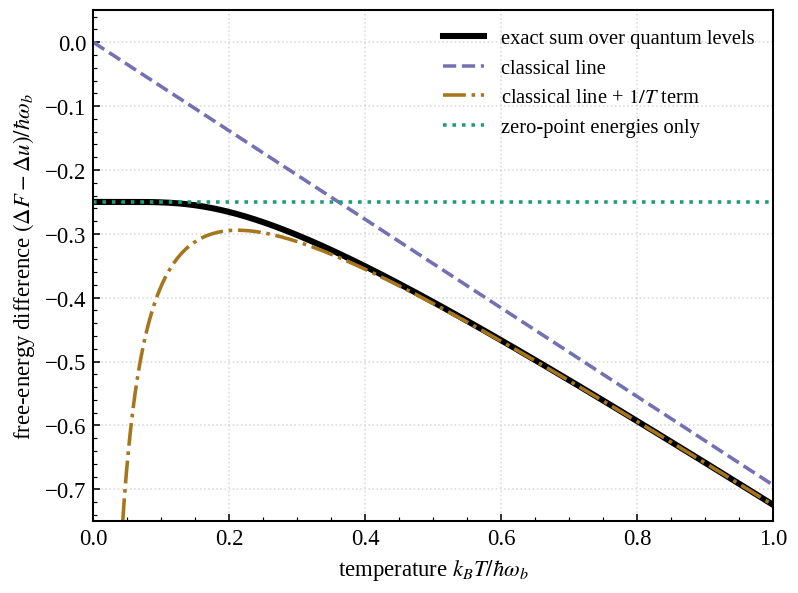

A common recipe for quantum corrections adds the zero-point energy difference to a classical harmonic free-energy difference. At high temperature this is wrong, because the classical result already contains the zero-point term.

**Derivation.** Take one harmonic atom with static energy $u$, frequency $\omega$ and $x=\hbar\omega/k_BT$. Its level sum gives

$$F-u=\tfrac12\hbar\omega+k_BT\ln(1-e^{-x}).$$

Since $1-e^{-x}=2e^{-x/2}\sinh(x/2)$, the logarithm releases $-\tfrac12\hbar\omega$, which cancels the zero-point energy identically:

$$F-u=k_BT\ln\!\left[2\sinh(x/2)\right]=k_BT\left[\ln x+\frac{x^2}{24}+O(x^4)\right].$$

Now subtract a crystal site (frequency $\omega_b$) from a softer grain-boundary site (frequency $r\omega_b$). With $t=k_BT/\hbar\omega_b$,

$$\frac{\Delta F-\Delta u}{\hbar\omega_b}=t\ln r-\frac{1-r^2}{24\,t}+O(t^{-3}).$$

No term is constant in $t$, so no zero-point offset survives at high temperature. ∎

**Test.** The figure is drawn for $r=\tfrac12$, where the zero-point difference is $(r-1)/2=-\tfrac14$. The recipe would lower the whole dashed line by that amount, putting it at about $-0.67$ at $t=0.6$. Read the black curve there: it lies far above this value, and much closer to the unshifted dashed line.

The derivation also predicts how the remaining gap closes. To leading order it is $1/(32t)$, so the vertical distance from dashed to black at $t=0.5$ should be about twice that at the right edge. Both distances can be checked against the axis.

From about $t=0.45$ upwards the $1/T$ term is all the correction the dashed line needs: the dash-dotted curve lies on the black one. The full offset of $\tfrac14$ appears only at the left edge, where black joins the dotted level and the dash-dotted curve plunges away. Between these two regimes neither a constant shift nor the $1/T$ term is enough; the level sum replaces the classical expression and needs no zero-point addition.